Dear colleague,

The first calculation in this letter is wrong: it takes the full width of a flash as the time that the wafer spends at its peak temperature. For a model of arsenic diffusion in silicon it overstates the integrated diffusivity by a factor of 6.0. The wrong calculation and the mended one both start from the following premises.

\paragraph{Premises.}
Treat your wafer as a half-space $z>0$ with constant thermal conductivity $\kappa$ and constant thermal diffusivity $a$, initially at a uniform preheat temperature $T_0$. A square flash means that a constant power per area $q$ is absorbed at the surface from $t=0$ to $t=t_p$, and none afterwards. The model has no heat losses and no melting, and the doped layer is taken to be at the surface temperature $T(t)$. The flash raises this temperature by $\Delta T$ to a peak $T_p=T_0+\Delta T$. Temperatures in formulas are absolute, and $k_B$ is Boltzmann's constant.

The dopant has an Arrhenius diffusivity that is independent of concentration and of earlier treatment,
\begin{equation}
D(T)=D_p\exp\left[-\frac{E}{k_B}\left(\frac{1}{T}-\frac{1}{T_p}\right)\right],
\label{eq:arrhenius}
\end{equation}
where $D_p$ is its value at the peak. For arsenic in silicon I assume $E$ = 4.1 eV and $D_p$ = 100 nm$^2$/s, so the numbers below belong to this model. Your flash has a peak of 1300~$^\circ$C, or 1573 K, a jump $\Delta T$ of 600 K and a length $t_p$ of 1 ms.

Since $D(T_0)$ is not zero, the integral of $D$ over unlimited time diverges. I therefore count diffusion within a window from $t=0$ to $t_w=s_wt_p$, with $s_w$ = 10. The equivalent time at peak, $t_{\mathrm{eq}}$, is the length of a hold at $T_p$ that gives the same integrated rate:
\begin{equation}
D_p\,t_{\mathrm{eq}}=\int_0^{t_w}D\bigl(T(t)\bigr)\,dt .
\label{eq:def}
\end{equation}

\paragraph{The wrong attempt.}
The dopant concentration obeys $\partial c/\partial t=D\,\partial^2c/\partial z^2$, with no flux through the surface. Multiplying by $z^2$ and integrating twice by parts gives $d\langle z^2\rangle/dt=2D$ for the mean square depth. Its increase during the window is
\begin{equation}
L^2=2\int_0^{t_w}D\,dt=2D_p\,t_{\mathrm{eq}} .
\label{eq:spread}
\end{equation}
The attempt now argues that the flash is square, lasts for $t_p$ and takes the surface to $T_p$, so that the dopant diffuses with $D_p$ for the time $t_p$. Dropping the diffusion after the lamp is switched off, it writes
\begin{equation}
\int_0^{t_w}D\,dt=D_p\,t_p \qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
From this it concludes
\begin{equation}
t_{\mathrm{eq}}=t_p,\qquad L=\sqrt{2D_p\,t_p}\qquad\text{(wrong)},
\label{eq:wronganswer}
\end{equation}
which would give your flash an equivalent time of 1 ms and a spread $L$ of 0.447 nm.

\paragraph{The symptom.}
The equivalent time in \eqref{eq:wronganswer} contains neither the jump nor the activation energy. To see that it must contain both, we need the temperature history. For a flux $q$ switched on at $t=0$ and left on, the temperature rise at depth $z$ is
\begin{equation}
G(z,t)=\frac{2q}{\kappa}\left[\sqrt{\frac{at}{\pi}}\,e^{-z^2/4at}-\frac{z}{2}\operatorname{erfc}\frac{z}{2\sqrt{at}}\right].
\label{eq:step}
\end{equation}
This function satisfies $\partial G/\partial t=a\,\partial^2G/\partial z^2$, meets the condition $-\kappa\,\partial G/\partial z=q$ at the surface, and vanishes as $t\to0$. At $z=0$ it grows as $\sqrt{t}$, so the jump is $\Delta T=(2q/\kappa)\sqrt{at_p/\pi}$. The heat equation is linear, and switching the lamp off amounts to subtracting the same solution delayed by $t_p$. With the reduced time $s=t/t_p$ and the reduced rise $u=(T-T_0)/\Delta T$, the surface follows
\begin{equation}
u(s)=
\begin{cases}
\sqrt{s}, & 0\le s\le1,\\
\sqrt{s}-\sqrt{s-1}, & s\ge1.
\end{cases}
\label{eq:history}
\end{equation}
The second branch equals $1/(\sqrt{s}+\sqrt{s-1})$ and falls monotonically, so the peak $u=1$ is reached at the single instant $s=1$.

Write the temperature as $T=T_p-\Delta T\,(1-u)$ and the relative rate as $r=D/D_p$. Increasing $\Delta T$ at fixed $T_p$ and $t_p$ lowers the temperature, and with it $r$, at every instant other than $s=1$. By \eqref{eq:arrhenius}, increasing $E$ also lowers $r$ at all those instants. The equivalent time must therefore fall when either quantity increases, whereas the attempt leaves it unchanged. In terms of your measurements, two flashes with the same peak and length but different preheat must give different values of $L$, and the attempt predicts equal ones.

A bound shows that the number is wrong too. By \eqref{eq:history}, $u$ exceeds $1/\sqrt2$ between $s=1/2$ and $s=9/8$, an interval of $5/8$ during which $r\le1$. In the rest of the window $r$ is at most its value at $u=1/\sqrt2$, which for your flash is $r_1$ = 0.0223. Hence
\begin{equation}
\frac{t_{\mathrm{eq}}}{t_p}\le\frac58+\left(s_w-\frac58\right)r_1 .
\label{eq:bound}
\end{equation}
The right side is 0.834, which is less than 1. The answer $t_{\mathrm{eq}}=t_p$ thus exceeds an upper bound that already includes the cooling period.

\paragraph{The faulty line.}
Equation \eqref{eq:spread} is sound, and the fault is in \eqref{eq:faulty}. That line gives the temperature the square shape that belongs to the absorbed power. According to \eqref{eq:history}, the surface is below its peak throughout the flash until the final instant, and the rate responds to the shortfall on the temperature scale
\begin{equation}
\theta=\left(\frac{d\ln D}{dT}\right)^{-1}_{T=T_p}=\frac{k_BT_p^2}{E}.
\label{eq:theta}
\end{equation}
In our model $\theta$ is 52.0 K, against a jump of 600 K. At the end of the flash the surface is heating at the rate $\Delta T/2t_p$, and at that rate it crosses an interval $\theta$ in the time $2t_p\theta/\Delta T$. The derivation below shows that this time is the leading term of $t_{\mathrm{eq}}$.

\paragraph{The mended derivation.}
Insert the history \eqref{eq:history} into the definition \eqref{eq:def} and use $u$ as the variable on each branch. During heating $s=u^2$, so $ds=2u\,du$. During cooling $\sqrt{s}-\sqrt{s-1}=u$ and $\sqrt{s}+\sqrt{s-1}=1/u$, and adding these gives
\begin{equation}
s=\frac14\left(u+\frac1u\right)^2,\qquad
\left|\frac{ds}{du}\right|=\frac12\left(u^{-3}-u\right).
\label{eq:cooling}
\end{equation}
The window closes at $u_w=\sqrt{s_w}-\sqrt{s_w-1}$, which is 0.162 here. The line that replaces \eqref{eq:faulty} is therefore
\begin{equation}
\frac{t_{\mathrm{eq}}}{t_p}=\int_0^1 2u\,r\,du+\int_{u_w}^1\frac{u^{-3}-u}{2}\,r\,du ,
\label{eq:mended}
\end{equation}
with heating in the first integral and cooling in the second.

Let $x=1-u$ be the shortfall from the peak as a fraction of the jump, and define
\begin{equation}
\varepsilon=\frac{\theta}{\Delta T}=\frac{k_BT_p^2}{E\,\Delta T},\qquad
b=\frac{\Delta T}{T_p},\qquad
\delta=b\,\varepsilon=\frac{k_BT_p}{E}.
\label{eq:parameters}
\end{equation}
Because $T_0$ is positive, $b<1$ and $\delta<\varepsilon$. With $T=T_p(1-bx)$, the Arrhenius law \eqref{eq:arrhenius} becomes
\begin{equation}
r=\exp\left[-\frac{x}{\varepsilon\,(1-bx)}\right].
\label{eq:rate}
\end{equation}
I expand for small $\varepsilon$ at fixed $b$ and fixed $s_w>1$. Since $r\le e^{-x/\varepsilon}$, any part of the integrals beyond a fixed positive $x$ is exponentially small in $1/\varepsilon$. By Watson's lemma we may then expand the smooth weights about $x=0$ and integrate term by term up to infinity, using $\int_0^\infty x^ne^{-x/\varepsilon}dx=n!\,\varepsilon^{n+1}$.

First linearise the exponent, so that $r=e^{-x/\varepsilon}$. The heating weight is $2u=2-2x$, and its integral is
\begin{equation}
\frac{t_{\mathrm{heat}}}{t_p}=2\varepsilon-2\varepsilon^2+2\varepsilon^2e^{-1/\varepsilon}.
\label{eq:heat}
\end{equation}
The cooling weight is $(u^{-3}-u)/2=2x+3x^2+O(x^3)$, and its integral is
\begin{equation}
\frac{t_{\mathrm{cool}}}{t_p}=2\varepsilon^2+6\varepsilon^3+O(\varepsilon^4).
\label{eq:cool}
\end{equation}
Cooling has no term of first order because its weight vanishes at the peak: just after the flash $x\approx\sqrt{s-1}$, so the temperature starts to fall with infinite slope. The terms in $\varepsilon^2$ in \eqref{eq:heat} and \eqref{eq:cool} are equal and opposite. With the linearised exponent the next-order heating and cooling terms therefore cancel, and the sum is $2\varepsilon+6\varepsilon^3+O(\varepsilon^4)$. The mended result is
\begin{equation}
\boxed{\;t_{\mathrm{eq}}\approx2\varepsilon\,t_p=2t_p\,\frac{k_BT_p^2}{E\,\Delta T}\;}
\qquad\text{for}\quad\frac{k_BT_p^2}{E}\ll\Delta T .
\label{eq:result}
\end{equation}
The prefactor $D_p$ has dropped out, so under the stated thermal premises this holds for any rate of the form \eqref{eq:arrhenius}.

The cancellation does not remove the correction that comes from the curvature of the exponent. To find it, keep \eqref{eq:rate} whole and substitute $y=x/[\varepsilon(1-bx)]$, which gives
\begin{equation}
r=e^{-y},\qquad x=\frac{\varepsilon y}{1+\delta y},\qquad dx=\frac{\varepsilon\,dy}{(1+\delta y)^2}.
\label{eq:substitution}
\end{equation}
The two weights add up to $2+3x^2+O(x^3)$, with no term linear in $x$. Expanding the integrand to second order in $\varepsilon$ and $\delta$,
\begin{equation}
\frac{t_{\mathrm{eq}}}{t_p}=\varepsilon\int_0^\infty\left(2-4\delta y+6\delta^2y^2+3\varepsilon^2y^2\right)e^{-y}\,dy+O(\varepsilon^4),
\label{eq:expanded}
\end{equation}
and doing the integrals,
\begin{equation}
\frac{t_{\mathrm{eq}}}{t_p}=2\varepsilon\left[1-2\delta+6\delta^2+3\varepsilon^2+O(\varepsilon^3)\right].
\label{eq:series}
\end{equation}
The first relative correction to \eqref{eq:result} is thus $-2k_BT_p/E$, which does not depend on the jump.

\paragraph{The size of the error.}
For your flash $\varepsilon$ = 0.0867 and $\delta$ = 0.0331. The table compares the wrong answer with the two formulas and with a numerical quadrature of \eqref{eq:mended} that uses the full rate \eqref{eq:rate}. Each spread follows from \eqref{eq:spread}.

\begin{center}
\begin{tabular}{lcc}
\hline
Calculation & $t_{\mathrm{eq}}$ (ms) & $L$ (nm)\\
\hline
Full pulse width, \eqref{eq:wronganswer} (wrong) & 1.000 & 0.447\\
Leading term, \eqref{eq:result} & 0.1734 & 0.186\\
Series, \eqref{eq:series} & 0.1670 & 0.183\\
Quadrature, \eqref{eq:mended} & 0.1674 & 0.183\\
\hline
\end{tabular}
\end{center}

The leading term lies 3.6 percent above the quadrature. Of the quadrature value, heating supplies 0.150 ms and cooling 0.017 ms. After the window closes the rate stays below its value at $u_w$, so extending the window from 10 to 100 pulse lengths would add less than 0.037 percent.

The attempt overstates $t_{\mathrm{eq}}$ and $L^2$ by a factor of 5.97, and $L$ by a factor of 2.44. To leading order the first factor is $E\,\Delta T/2k_BT_p^2$, which is 5.77. The pulse length does not appear on the right side of \eqref{eq:mended}, so a shorter flash with the same peak, jump and $s_w$ suffers the same factor.

The mended result also has the dependence on preheat that the attempt lacked. Raise the jump from 600 K to 900 K at the same peak and pulse length. The quadrature then multiplies $L^2$ by 0.655, and \eqref{eq:result} multiplies it by 0.667, where the attempt predicts no change.

The plot below shows $t_{\mathrm{eq}}$ against the jump, with the peak held at 1300~$^\circ$C, $t_p$ = 1 ms and $s_w$ = 10. The attempt gives $t_p$ for every jump, while the quadrature falls steadily and, from your 600 K upward, stays close to the leading term \eqref{eq:result} and closer still to the series \eqref{eq:series}. At the smallest jumps $\varepsilon$ is no longer small, and both formulas fall below the quadrature.

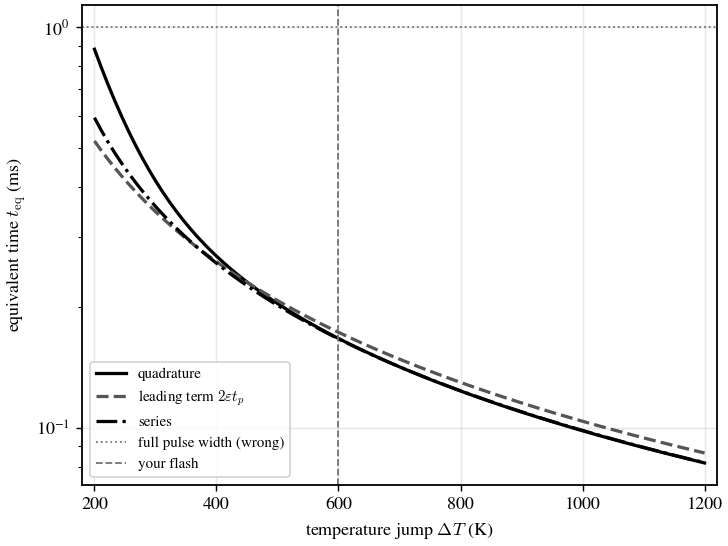

If you use the faulty line to extract a diffusivity from a measured spread, you obtain $L^2/2t_p=D_p\,t_{\mathrm{eq}}/t_p$. In the model this is 16.7 nm$^2$/s instead of 100 nm$^2$/s. If instead you know $D(T)$ and use the spread as a thermometer, you infer a temperature $T^*$ from $D(T^*)\,t_p=D_p\,t_{\mathrm{eq}}$, that is,
\begin{equation}
T^*=\frac{T_p}{1+\delta\ln(t_p/t_{\mathrm{eq}})} .
\label{eq:thermometer}
\end{equation}
This gives 1212~$^\circ$C, which is 88 K below the true peak.

Finally, suppose that you vary the peak at fixed preheat and pulse length and make an Arrhenius plot of $L^2/2t_p$. By \eqref{eq:arrhenius} and \eqref{eq:result} the plotted quantity is proportional to $T_p^2\,e^{-E/k_BT_p}/(T_p-T_0)$, and its slope gives, to first order in $\varepsilon$, the apparent energy
\begin{equation}
E_{\mathrm{app}}=k_BT_p^2\,\frac{d\ln L^2}{dT_p}=E\,(1+2\delta-\varepsilon).
\label{eq:apparent}
\end{equation}
At your peak this is 4.02 eV. The slope of the plot would thus fall short of the model's activation energy by 2.1 percent, while the diffusivity read from it would be too small by a factor of 6.0.